\section*{Level shifts from the Dudarev DFT+U term}

\subsection*{1. Conventions and result}

Each one-electron state $\psi_i$ has a definite spin and an occupation $f_i$ between 0 and 1. Correlated orbitals $\phi^I_m$ sit on sites $I$. They are fixed, and the orbitals of all sites together are orthonormal. For each site and spin the occupation matrix is
\begin{equation}
n^{I\sigma}_{mm'}=\langle\phi^I_m|\rho^\sigma|\phi^I_{m'}\rangle,\qquad
\rho^\sigma=\sum_{i\in\sigma} f_i\,|\psi_i\rangle\langle\psi_i| .
\label{eq:n}
\end{equation}
It is Hermitian, with eigenvalues between 0 and 1. The Dudarev term is
\begin{equation}
E_U=\frac{U}{2}\sum_{I\sigma}\mathrm{Tr}\!\left[n^{I\sigma}(1-n^{I\sigma})\right].
\label{eq:EU}
\end{equation}
Here $U$ is the effective parameter, Coulomb minus exchange, and is the same on all correlated sites. Elements of $\rho^\sigma$ between different sites do not enter $E_U$.

The rest of the Hamiltonian, $h$, is held at its $U=0$ form: fixed nuclei, fixed Hartree and exchange-correlation potential. All shifts below are at fixed $h$.

\textbf{Result.} The $U$ term acts on each site as the matrix potential $U(\tfrac12-n)$. A pure correlated level moves by $-U/2$ if filled and by $+U/2$ if empty. A hybridised state moves to first order in $U$ by
\begin{equation}
\delta\varepsilon_i=U\sum_{I,m} w^I_{m}\left(\tfrac12-n^I_m\right),\qquad
w^I_m=|\langle\phi^I_m|\psi_i\rangle|^2 .
\label{eq:result}
\end{equation}
In \eqref{eq:result} the $\phi^I_m$ are the eigenvectors of $n^{I\sigma}$ for the spin of $\psi_i$, the $n^I_m$ are its eigenvalues, and both $w$ and $n$ are taken at $U=0$.

\subsection*{2. Route A: potential operator and perturbation theory}

\textbf{Step 1: vary the energy.} For a change $dn$ of one occupation matrix,
\begin{equation}
d\,\mathrm{Tr}[n-n^2]=\mathrm{Tr}[dn-n\,dn-dn\,n]=2\,\mathrm{Tr}\!\left[(\tfrac12-n)\,dn\right],
\end{equation}
by cyclic invariance of the trace. Hence
\begin{equation}
dE_U=U\sum_{I\sigma}\mathrm{Tr}\!\left[(\tfrac12-n^{I\sigma})\,dn^{I\sigma}\right].
\label{eq:dE}
\end{equation}

\textbf{Step 2: read off the operator.} Since $dn_{m'm}=\langle\phi_{m'}|d\rho|\phi_m\rangle$, \eqref{eq:dE} has the form $dE_U=\sum_\sigma\mathrm{Tr}[V^\sigma d\rho^\sigma]$ with
\begin{equation}
V^\sigma=U\sum_I\sum_{mm'}|\phi^I_m\rangle
\left(\tfrac12\delta_{mm'}-n^{I\sigma}_{mm'}\right)\langle\phi^I_{m'}| .
\label{eq:V}
\end{equation}
The one-electron equation is $(h+V^\sigma)\psi_i=\varepsilon_i\psi_i$.

\textbf{Step 3: diagonalise on each site.} In the eigenbasis of $n^{I\sigma}$,
\begin{equation}
V^\sigma=U\sum_{I,m}|\phi^I_m\rangle\left(\tfrac12-n^I_m\right)\langle\phi^I_m| .
\label{eq:Vdiag}
\end{equation}

\textbf{Step 4: pure level.} Let $\phi_a$ be an eigenfunction of $h$ with occupation $f_a$, all other states being orthogonal to it. Then $\phi_a$ is an eigenvector of $n$ with eigenvalue $f_a$, and of $V$ with eigenvalue $U(\tfrac12-f_a)$. It stays an eigenfunction of $h+V$ at every $U$, and
\begin{equation}
\varepsilon_a(U)=\varepsilon_a(0)+U\left(\tfrac12-f_a\right).
\label{eq:pure}
\end{equation}
A filled level drops by $U/2$ and an empty one rises by $U/2$. Their separation, empty minus filled, grows by $U$.

\textbf{Step 5: hybridised level.} Write $V=U\,v(U)$, where $v$ depends on $U$ through $n$. Differentiate $(h+Uv-\varepsilon_i)\psi_i=0$ with respect to $U$ and project on $\psi_i$. The terms with $d\psi_i/dU$ cancel because $h+Uv$ is Hermitian:
\begin{equation}
\frac{d\varepsilon_i}{dU}=\Big\langle\psi_i\Big|\,v+U\frac{dv}{dU}\,\Big|\psi_i\Big\rangle
\;\xrightarrow{\;U\to0\;}\;\langle\psi_i|v(0)|\psi_i\rangle .
\label{eq:HF}
\end{equation}
The change of $n$ with $U$ enters the level at second order. Inserting \eqref{eq:Vdiag} at $U=0$ gives \eqref{eq:result}.

\subsection*{3. Route B: total energy as a function of occupations}

This route constructs no potential. It uses the stationary total energy and its derivatives with respect to $f_i$ and $U$.

\textbf{Step 1: energy function.} At fixed $h$ the functional is
\begin{equation}
F=\sum_i f_i\langle\psi_i|h|\psi_i\rangle+U\,g,\qquad
g=\tfrac12\sum_{I\sigma}\mathrm{Tr}\!\left[n^{I\sigma}-(n^{I\sigma})^2\right].
\label{eq:F}
\end{equation}
Let $E(f;U)$ be its value at orthonormal orbitals that make it stationary at given occupations, on the branch that starts from the eigenfunctions of $h$.

\textbf{Step 2: levels from energies.} Janak's theorem, in its form for functionals of the one-particle density matrix, gives
\begin{equation}
\varepsilon_i(U)=\frac{\partial E(f;U)}{\partial f_i}.
\label{eq:janak}
\end{equation}

\textbf{Step 3: slope in $U$.} Because $F$ is stationary with respect to the orbitals, their change with $U$ does not contribute to the first derivative:
\begin{equation}
\left.\frac{\partial E}{\partial U}\right|_{U=0}=g\big|_{U=0}.
\label{eq:env}
\end{equation}
Exchanging the order of the two derivatives,
\begin{equation}
\left.\frac{d\varepsilon_i}{dU}\right|_{U=0}=\frac{\partial}{\partial f_i}\,g\big|_{U=0}.
\label{eq:mixed}
\end{equation}

\textbf{Step 4: $g$ is quadratic in the occupations.} At $U=0$ the orbitals are eigenfunctions of $h$ and do not depend on $f$. Let $c^I_j$ be the column of amplitudes $\langle\phi^I_m|\psi_j\rangle$. For each spin, $n^I=\sum_j f_j\,c^I_j c^{I\dagger}_j$, so
\begin{equation}
g=\tfrac12\sum_{I\sigma}\Big[\sum_{j\in\sigma} f_j\,c^{I\dagger}_jc^I_j
-\sum_{j,k\in\sigma}f_jf_k\,|c^{I\dagger}_jc^I_k|^2\Big].
\label{eq:gf}
\end{equation}

\textbf{Step 5: differentiate.} State $i$ appears twice in the double sum, which cancels the prefactor $\tfrac12$ there:
\begin{equation}
\frac{\partial g}{\partial f_i}=\sum_I\Big[\tfrac12c^{I\dagger}_ic^I_i-\sum_{j\in\sigma} f_j|c^{I\dagger}_ic^I_j|^2\Big]
=\sum_I c^{I\dagger}_i\left(\tfrac12-n^I\right)c^I_i .
\label{eq:dg}
\end{equation}
Here $\sigma$ is the spin of state $i$. In the eigenbasis of $n^I$ the last form is $\sum_{I,m}w^I_m(\tfrac12-n^I_m)$. Multiplication by $U$ gives \eqref{eq:result}.

\textbf{Pure level.} For one isolated orbital, $E_U=\tfrac U2f(1-f)$. The slope is $U(\tfrac12-f)$, that is $+U/2$ at $f=0$ and $-U/2$ at $f=1$. The orbital cannot relax at fixed $h$, so this holds at every $U$, in agreement with \eqref{eq:pure}.

\subsection*{4. What each route assumes}

\textbf{Both routes.} Fixed nuclei, fixed orthonormal correlated orbitals, fixed $h$, fixed occupations $f_i$. For the hybridised state, a nondegenerate level of $h$ and a solution that connects smoothly to $U=0$.

\textbf{Route A.} $E_U$ is differentiable in $\rho$, and $h+V$ is Hermitian. Fixed $h$ enters in \eqref{eq:HF}. If $h$ responds to the density, the slope gains the term $\langle\psi_i|\partial h/\partial U|\psi_i\rangle$, whose contribution to the shift is first order in $U$, like \eqref{eq:result}.

\textbf{Route B.} Fractional occupations are admitted, the orbitals are stationary at each $f$, and the mixed second derivative of $E$ is continuous. Fixed $h$ enters in Step 4. If $h$ responds to the density, the $U=0$ orbitals depend on $f_i$, and \eqref{eq:dg} gains
\begin{equation}
\sum_{I\sigma}\mathrm{Tr}\Big[\left(\tfrac12-n^{I\sigma}\right)\sum_{j\in\sigma} f_j\,\frac{\partial(c^I_jc^{I\dagger}_j)}{\partial f_i}\Big].
\end{equation}
Where both routes apply, this term equals the extra term of Route A, since both complete the same derivative $d\varepsilon_i/dU$.

\subsection*{5. Which basis, which site}

Take two correlated orbitals and one filled state $\psi=(\phi_1+\phi_2)/\sqrt2$, with no other occupation.

\textbf{Same site.} The occupation matrix has all four elements equal to $\tfrac12$. Its eigenvalues are 1, for $\psi$ itself, and 0. Equation \eqref{eq:result} gives $-U/2$. Using the diagonal elements $\tfrac12$ in place of the eigenvalues would give 0, because the off-diagonal part of \eqref{eq:V} is then lost.

\textbf{Two sites.} Each site has a one-by-one matrix with $n=\tfrac12$. There is no intersite element in $E_U$, and the shift is 0.

The same electron is thus lowered by $U/2$ or not at all, according to whether it sits on one site or is shared by two.

\subsection*{6. Check on a d--p dimer}

One d orbital lies at energy $D$ above one p orbital, with hopping $t$. The lower state is filled and the upper one empty, in one spin channel. With
\begin{equation}
r=\frac{D}{\sqrt{D^2+4t^2}},\qquad n=\frac{1-r}{2},
\end{equation}
the d weights are $(1+r)/2$ in the upper state and $(1-r)/2$ in the lower. Equation \eqref{eq:result} gives
\begin{equation}
\delta\varepsilon_{\pm}=\frac{U}{4}\,r(1\pm r),\qquad
\delta\varepsilon_+-\delta\varepsilon_-=\frac{U}{2}\,r^2 .
\label{eq:dimer}
\end{equation}
For $r>0$ both levels rise. The filled state rises because its d orbital is less than half filled: being filled is not enough for a downward shift.

Assumed parameters: $D=3$ eV, $t=1$ eV, $U=3$ eV. Then $n=0.0840$. The self-consistent column solves $n$ together with the diagonalised $h+V$ at this $U$.

\begin{center}
\begin{tabular}{lcc}
level & first order (eV) & self-consistent (eV)\\ \hline
upper, empty & $1.14$ & $1.28$\\
lower, filled & $0.105$ & $0.0845$
\end{tabular}
\end{center}

The first-order formula underestimates the upper shift and overestimates the lower one, and so underestimates the gap opening of this dimer.

\subsection*{7. Model of a Ti 3d vacancy state in rutile}

\textbf{Model.} The model places one electron in a defect state D with total Ti 3d weight $W_D$, shared equally by $N$ Ti sites, in one 3d orbital per site. In the same spin channel the filled bands give each 3d orbital a background occupation $b$. The occupied defect orbital on each of the $N$ sites then has $n=b+W_D/N$, which must not exceed 1. Equation \eqref{eq:result} becomes
\begin{equation}
\delta\varepsilon_D=U\,W_D\left(\tfrac12-b-\frac{W_D}{N}\right).
\label{eq:D}
\end{equation}
The shift is negative for $N<W_D/(\tfrac12-b)$ and positive above, if $b<\tfrac12$.

For which 3d weights does $U$ lower the filled defect level? The figure shows $\delta\varepsilon_D/U$ from \eqref{eq:D} against $W_D$ for one, two and three sites, with the background held at an assumed $b=0.15$. On one site the level rises at small weight and drops once $W_D$ exceeds $0.35$; on two sites the sign changes at $0.70$, and on three the shift is positive at every nonzero weight shown.

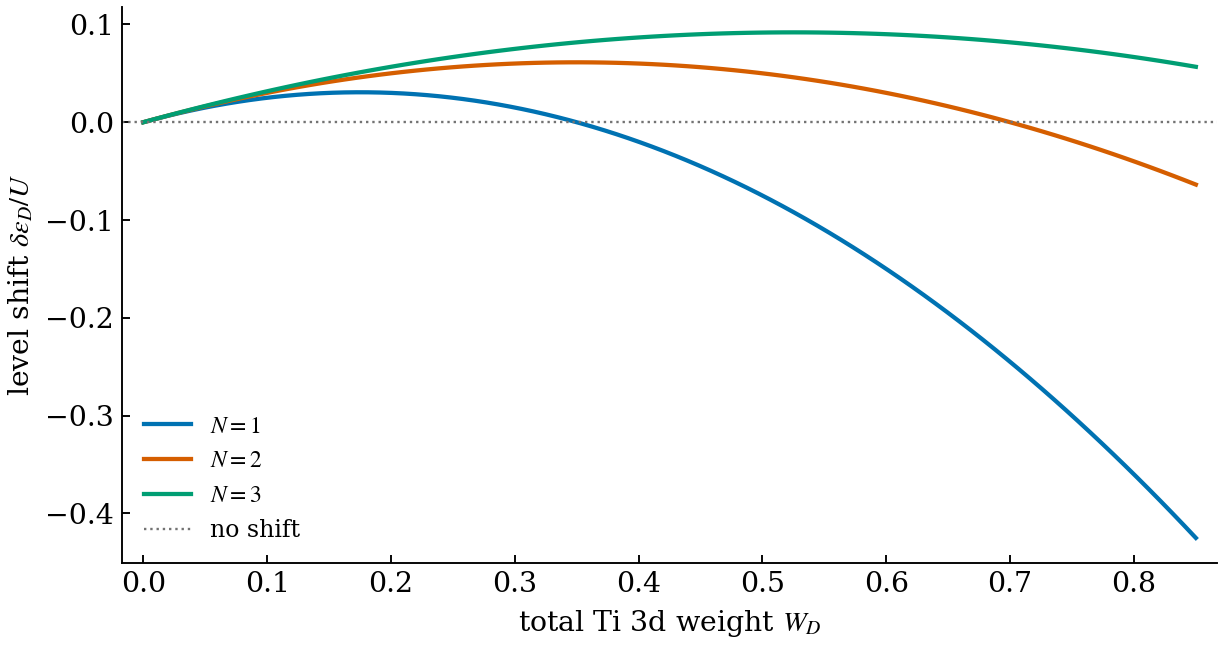

Assumed values are $W_D=0.8$ and $b=0.15$, so the sign changes at $N=2.29$. With the same assumed $U$ as in the dimer:

\begin{center}
\begin{tabular}{ccc}
$N$ & $\delta\varepsilon_D/U$ & $\delta\varepsilon_D$ (eV)\\ \hline
1 & $-0.360$ & $-1.08$\\
2 & $-0.0400$ & $-0.120$\\
3 & $0.0667$ & $0.200$
\end{tabular}
\end{center}

\textbf{Band edges.} A level position needs a reference, and the references move too. Let the conduction and valence edge states have 3d weights $W_C$ and $W_V$, spread evenly over $N_s$ Ti sites. The defect electron changes $\delta\varepsilon_C$ by at most $UW_CW_D/N_s$, which vanishes for $N_s\to\infty$; the same holds for the valence edge with $W_V$. The edges therefore shift by $UW_C(\tfrac12-b)$ and $UW_V(\tfrac12-b)$. For the gap $G$ and the depth $\Delta=\varepsilon_C-\varepsilon_D$,
\begin{equation}
\frac{dG}{dU}=(W_C-W_V)\left(\tfrac12-b\right),\qquad
\frac{d\Delta}{dU}=(W_C-W_D)\left(\tfrac12-b\right)+\frac{W_D^2}{N}.
\label{eq:depth}
\end{equation}
With assumed weights $W_C=0.75$ and $W_V=0.15$, the gap slope is $0.210$. The depth slope is $0.623$ for $N=1$ and $0.302$ for $N=2$. With these weights, for $N=1$ and $N=2$, $U$ moves the level relative to the conduction edge faster than it opens the gap.

\textbf{Fitting $U$ to the gap.} Let the model gap at $U=0$ be an assumed $1.9$ eV. The target is the electrical transport gap of rutile, $3.05$ eV (compiled value listed by He 2017). Linear extrapolation of \eqref{eq:depth} requires
\begin{equation}
U_{\rm fit}=\frac{G_{\rm target}-G_0}{(W_C-W_V)(\tfrac12-b)},
\end{equation}
which is $5.48$ eV. The depth then grows by $3.41$ eV for $N=1$ and by $1.66$ eV for $N=2$. For $N=1$ this exceeds the target gap. The linear formula would put any level that starts at or below the conduction edge below the valence edge. In this model, fitting $U$ to the gap does not fix the depth, whose change also depends on $W_D$ and $N$.

\textbf{Charge transition level.} The level between the filled and the emptied defect state is the Fermi energy at which both have equal formation energy. It contains $E(f_D=1)-E(f_D=0)$, not the eigenvalue of the filled or the emptied state. By \eqref{eq:env}, orbital relaxation enters this difference at second order in $U$. With $n=b+f_DW_D/N$ on the defect orbitals, the first-order contribution is
\begin{equation}
E_U(1)-E_U(0)=U\,W_D\left(\tfrac12-b-\frac{W_D}{2N}\right).
\label{eq:ctl}
\end{equation}
This is the eigenvalue shift at $f_D=\tfrac12$. For $N=1$ it is $-0.120$ eV, against $-1.08$ eV for the filled eigenvalue. For a pure level, with $W_D=1$, $b=0$ and $N=1$, it vanishes, while the eigenvalues move by $\mp U/2$.